Dear Ines,

An isopiestic run fixes the activity of a volatile component in an alloy through two temperatures, that of a reservoir and that of the sample. If the vapour consists of dimers, the activity is the square root of a pressure ratio, and leaving out the root doubles every $\ln a$. Below I first work through an evaluation with this slip, marked as wrong, then show how it betrays itself, and then mend it.

\section*{The vessel and the model}

The system is a model of the kind of Al in B2 NiAl. Element X stands in the place of Al, element M in the place of Ni, and the compound MX has a homogeneity range on both sides of equal composition. The vapour of X is assumed to consist of dimers X$_2$. This is an assumption of the model and no statement about aluminium vapour, and all results below belong to the model.

The premises are these.
\begin{enumerate}
\item A closed vessel holds pure condensed X at the temperature $T_R$ and a sample of MX at the higher temperature $T_S$. M has no vapour pressure.
\item The gas is ideal and at rest, its mean free path is short compared with the width of the vessel, and gravity is left out. The pressure $p$ is then the same at both ends.
\item Each condensed phase is in local equilibrium with the gas that touches it, at its own temperature. The chemical potentials of the condensed phases are taken as independent of pressure.
\item Pure X stays in one condensed phase between the temperatures used. Its vapour pressure is $p^0(T)$, and its enthalpy of vaporisation $\Delta H$, counted per mole of gas molecules, is constant.
\end{enumerate}

The reservoir sets the pressure, $p=p^0(T_R)$. With the volume of the condensed phase neglected beside that of the gas, the Clausius--Clapeyron equation reads $d\ln p^0/dT=\Delta H/(RT^2)$. Its integral from $T_R$ to $T_S$ gives
\begin{equation}
\ln\frac{p^0(T_R)}{p^0(T_S)}=-\frac{\Delta H}{R}\left(\frac{1}{T_R}-\frac{1}{T_S}\right).
\label{eq:ratio}
\end{equation}
The right side is negative because $T_R<T_S$. The gas is therefore undersaturated at the sample, and pure X does not condense there.

The activity $a$ of X refers to pure condensed X at the temperature of the sample:
\begin{equation}
\mu_X-\mu_X^0(T_S)=RT_S\ln a .
\label{eq:def}
\end{equation}
Here $\mu_X$ is the chemical potential per mole of X atoms.

For the numbers I assume $\Delta H=400$ kJ/mol. Three made-up runs have the sample at $T_S=1400$ K and the reservoir at 1080 K (run 1), 1160 K (run 2) and 1280 K (run 3). In a fourth made-up run the sample is at 1500 K and the reservoir at 1246 K, and the sample comes out with the same composition as in run 2.

\section*{A wrong evaluation}

\textbf{The activities and the enthalpy in this section are wrong.} I mark them with a prime.

The chemical potential of an ideal gas changes with pressure by $RT\ln(p/p^0)$. The gas over the sample has the pressure $p^0(T_R)$, and the gas over pure X at the same temperature would have the pressure $p^0(T_S)$. The wrong evaluation therefore writes
\begin{equation}
\mu_X-\mu_X^0(T_S)=RT_S\ln\frac{p^0(T_R)}{p^0(T_S)}
\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
and, with \eqref{eq:def} and \eqref{eq:ratio},
\begin{equation}
\ln a'=-\frac{\Delta H}{R}\left(\frac{1}{T_R}-\frac{1}{T_S}\right)
\qquad\text{(wrong)}.
\label{eq:wronga}
\end{equation}
The three runs at 1400 K give $\ln a'=-10.2$, $-7.11$ and $-3.22$. The fourth run gives $\ln a'=-6.54$.

Runs 2 and 4 share one composition, so together they yield a partial molar enthalpy. Let $h$ be the partial molar enthalpy of X in the compound minus the molar enthalpy of pure condensed X. The Gibbs--Helmholtz equation at constant composition and pressure is
\begin{equation}
\left(\frac{\partial\ln a}{\partial(1/T)}\right)_{x}=\frac{h}{R}.
\label{eq:gh}
\end{equation}
With $h$ constant between the two sample temperatures, the derivative is a quotient of differences:
\begin{equation}
h=R\,\frac{\ln a(T_4)-\ln a(T_2)}{1/T_4-1/T_2},
\label{eq:hq}
\end{equation}
where $T_2$ and $T_4$ are the sample temperatures of runs 2 and 4. Inserting the primed activities gives
\begin{equation}
h'=-99.8\ \text{kJ/mol}
\qquad\text{(wrong)}.
\end{equation}

\section*{The symptom}

Suppose that a calorimeter measures $h$ at the same composition, with pure condensed X as the reference, and reads $-50$ kJ/mol. This reading is made up as well. Calorimetry counts heat per mole of X atoms added and uses no property of the vapour. The two enthalpies should agree, yet $h'$ divided by the calorimetric value is 2.00.

A factor so close to two points to a miscount of particles. An error of one thermocouple in one run would shift one $\ln a'$ by an amount unrelated to the other. A factor common to all $\ln a'$, in contrast, passes through \eqref{eq:hq} unchanged and appears in $h'$ in full.

The Gibbs--Duhem equation does not reveal the slip. At constant temperature and pressure it reads
\begin{equation}
x_M\,d\ln a_M+x_X\,d\ln a_X=0 .
\end{equation}
If $\ln a_X$ is doubled, integration returns doubled changes of $\ln a_M$, and the equation is satisfied again. The check needs a quantity that does not come from the same pressures, such as the calorimetric enthalpy.

\section*{The faulty line}

The faulty line is \eqref{eq:wrong}. Its left side is a chemical potential per mole of X atoms. Its right side is the change of the chemical potential per mole of X$_2$ molecules. One mole of dimers carries two moles of X, so the two sides differ by a factor of two.

Equation \eqref{eq:ratio} is not at fault. It relates two pressures of the same gas, and $\Delta H$ in it is correctly counted per mole of gas molecules.

\section*{The mended derivation}

Take a vapour of molecules X$_n$, with $n=2$ for our model. The exchange between the sample and the gas is
\begin{equation}
n\,\mathrm{X}(\text{sample})\rightleftharpoons \mathrm{X}_n(\text{gas}),
\end{equation}
and equilibrium at $T_S$ requires
\begin{equation}
n\,\mu_X=\mu_g(T_S,p).
\label{eq:eq1}
\end{equation}
Pure condensed X at the same temperature would be in equilibrium with its saturated vapour:
\begin{equation}
n\,\mu_X^0(T_S)=\mu_g\bigl(T_S,p^0(T_S)\bigr).
\label{eq:eq2}
\end{equation}
Subtract \eqref{eq:eq2} from \eqref{eq:eq1}. The right side becomes the integral of the molar volume $RT_S/q$ of the gas over its pressure $q$, and division by $n$ gives
\begin{equation}
\mu_X-\mu_X^0(T_S)=\frac{1}{n}\int_{p^0(T_S)}^{p}\frac{RT_S}{q}\,dq
=\frac{RT_S}{n}\ln\frac{p}{p^0(T_S)} .
\label{eq:mended}
\end{equation}
With $p=p^0(T_R)$ and the definition \eqref{eq:def},
\begin{equation}
a=\left[\frac{p^0(T_R)}{p^0(T_S)}\right]^{1/n},
\qquad
\ln a=-\frac{\Delta H}{nR}\left(\frac{1}{T_R}-\frac{1}{T_S}\right).
\label{eq:result}
\end{equation}
For dimers the exponent is $1/2$, which is the missing square root. For a monatomic vapour $n=1$, and the plain pressure ratio is the activity.

The enthalpy needs the same care as the pressure. The heat of vaporisation per mole of X atoms is $\Delta H_{\rm at}=\Delta H/n$. Written with it, the second part of \eqref{eq:result} becomes
\begin{equation}
\ln a=-\frac{\Delta H_{\rm at}}{R}\left(\frac{1}{T_R}-\frac{1}{T_S}\right),
\end{equation}
and no further division by $n$ is due. The root belongs to the pressures, and the factor $1/n$ belongs to an enthalpy counted per mole of gas.

With \eqref{eq:result} and $n=2$, runs 2 and 4 give $\ln a=-3.55$ and $-3.27$. Equation \eqref{eq:hq} then yields $h=-49.9$ kJ/mol, which agrees with the calorimeter within one percent.

To bring an activity to a common temperature $T_0$, integrate \eqref{eq:gh} with constant $h$:
\begin{equation}
\ln a(T_0)=\ln a(T_S)+\frac{h}{R}\left(\frac{1}{T_0}-\frac{1}{T_S}\right).
\label{eq:reduce}
\end{equation}
For run 2, $T_0=1300$ K and the calorimetric $h$, this gives $\ln a(T_0)=-3.89$.

\section*{Activity across the homogeneity range}

The size of the error depends on where in the range the sample lies, so the model needs an isotherm. Let the crystal have $N$ moles of M sites and $N$ moles of X sites. A fraction $z$ of the M sites is vacant, and a fraction $y$ of the X sites holds M atoms. The defects are assumed to be randomly placed and not to interact, and no other defects are admitted. The amounts of the elements and the mole fraction of X are
\begin{equation}
N_M=N(1-z+y),\qquad N_X=N(1-y),\qquad x_X=\frac{1-y}{2-z}.
\label{eq:amounts}
\end{equation}
With $s(u)=u\ln u+(1-u)\ln(1-u)$ the Gibbs energy is
\begin{equation}
G=N\left[g_0+zE_v+yE_a+RT\,s(z)+RT\,s(y)\right],
\label{eq:G}
\end{equation}
where $g_0$, $E_v$ and $E_a$ depend on temperature and pressure but not on composition.

The crystal can add or remove lattice sites at fixed $N_M$ and $N_X$. From \eqref{eq:amounts}, $y=1-N_X/N$ and $z=2-(N_M+N_X)/N$. Setting $\partial G/\partial N=0$ gives
\begin{equation}
g_0+E_a+2E_v+RT\ln\frac{y z^2}{1-z}=0,
\qquad\text{so}\qquad
\frac{y z^2}{1-z}=K(T).
\label{eq:mass}
\end{equation}
Because $G$ is stationary in $N$, the chemical potential follows from the derivative at fixed $N$:
\begin{equation}
\mu_X=\frac{\partial G}{\partial N_X}
=-E_a-E_v+RT\ln\frac{(1-y)(1-z)}{y\,z}.
\end{equation}
Replacing $(1-z)/y$ by $z^2/K$ leaves the logarithm of $(1-y)z/K$. Hence
\begin{equation}
a=C(T)\,z\,(1-y).
\label{eq:iso}
\end{equation}
To find the composition that belongs to a measured activity, insert $y$ from \eqref{eq:mass} into \eqref{eq:iso} and solve the quadratic equation for its positive root. With $b=a/C$,
\begin{equation}
z=\frac{b-K}{2}+\sqrt{\left(\frac{b-K}{2}\right)^2+K}.
\end{equation}

At equal composition \eqref{eq:amounts} requires $y=z/2$. I assume that at 1400 K the vacancy fraction there is $z_0=0.01$ and the activity is $a_0=0.02$. These two values fix $K=z_0^3/[2(1-z_0)]$ and $C=a_0/[z_0(1-z_0/2)]$.

\section*{The size of the error}

Since $\ln a'=2\ln a$, the wrong activity is $a'=a^2$. It is too small by the factor $1/a$, and the wrong chemical potential is in error by
\begin{equation}
\Delta\mu=RT_S\ln a'-RT_S\ln a=RT_S\ln a .
\end{equation}
For the three runs at 1400 K the mended evaluation and the isotherm give:

\begin{center}
\begin{tabular}{cccccc}
run & $T_R$ (K) & $x_X$ & $a$ & $1/a$ & $\Delta\mu$ (kJ/mol)\\
\hline
1 & 1080 & 0.4764 & 0.00615 & 163 & $-59.3$\\
2 & 1160 & 0.5024 & 0.0286 & 35.0 & $-41.4$\\
3 & 1280 & 0.5261 & 0.200 & 5.01 & $-18.8$\\
\end{tabular}
\end{center}

The error grows towards the M-rich side, where the activity of X is lowest. It is therefore no constant offset that a change of reference state could absorb.

The step from $a$ to $a'=a^2$ is drawn here along the whole isotherm \eqref{eq:iso}, at $T_S=1400$ K with $z_0=0.01$ and $a_0=0.02$, and the points are the three runs of the table. On the logarithmic axis the distance between the two curves is the factor $1/a$, and it widens steadily towards the M-rich side.

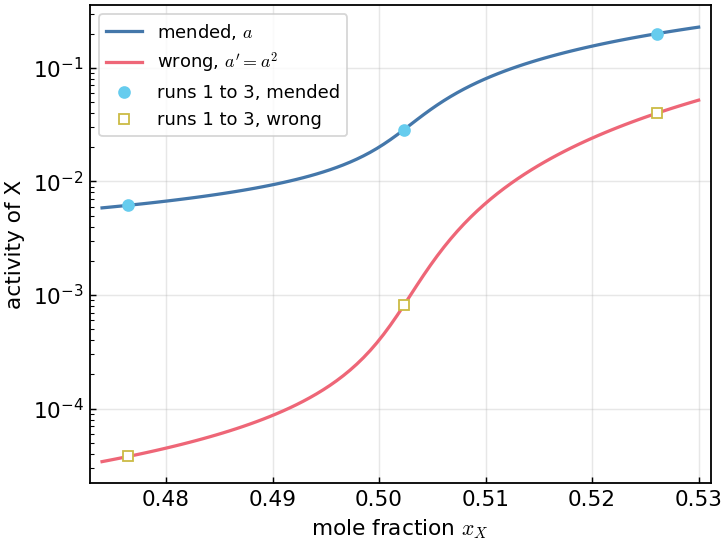

The slip also spoils a prediction of composition. If the wrong activity of run 3 is inserted into the isotherm \eqref{eq:iso}, the mole fraction of X comes out as 0.5044 instead of 0.5261.

Errors of the thermocouples are of another size. Differentiating \eqref{eq:result} gives
\begin{equation}
\frac{\partial\ln a}{\partial T_R}=\frac{\Delta H}{nRT_R^2},
\qquad
\frac{\partial\ln a}{\partial T_S}=-\frac{\Delta H}{nRT_S^2}.
\end{equation}
Let both temperatures be uncertain by an assumed 2 K. To first order, and with the two contributions added in magnitude, $\ln a$ of run 2 is then uncertain by 0.0603. The slip shifts it by 3.55. In each of the three runs the thermocouples account for less than one twentieth of the shift caused by the slip.

Reduction to $T_0$ does not remove the error. With the calorimetric $h$ in \eqref{eq:reduce}, the added term is the same for $a$ and $a'$, and the error of $\ln a(T_0)$ remains $\ln a(T_S)$. With $h'$ from the wrong activities, both terms are doubled, and the error becomes $\ln a(T_0)$, evaluated with $h=h'/2$.

\section*{What the slip does to the defects}

The isotherm carries information on the defects, and the slip falsifies it. Write $\delta=1/2-x_X$ for the deficit of X. For $K\to0$ at a fixed positive $\delta$, the vacancy fraction $z$ tends to zero and $y$ tends to $2\delta$. By \eqref{eq:mass} and \eqref{eq:iso} the activity at fixed temperature then varies as
\begin{equation}
a\propto\frac{1-y}{\sqrt{y}},
\qquad
\frac{d\ln a}{d\ln\delta}\to-\frac12\quad(\delta\to0).
\end{equation}
The wrong activities have the slope $-1$.

That slope belongs to a different defect. Suppose that the deficit of X were taken up by vacancies on a fraction $w$ of the X sites, with all M sites filled and no M atoms on X sites. Then $N=N_M$ and $w=1-N_X/N_M$. With a Gibbs energy of the form \eqref{eq:G} for this single defect,
\begin{equation}
a\propto\frac{1-w}{w},\qquad w=\frac{4\delta}{1+2\delta},
\qquad
\frac{d\ln a}{d\ln\delta}\to-1\quad(\delta\to0).
\end{equation}
Without the square root, a compound whose X sites are filled by M atoms would thus be read as one whose X sites are empty. With the root in place, the slope returns to $-1/2$ and identifies the substituted M atoms, given that these two defects are the candidates.

Yours,

Tomas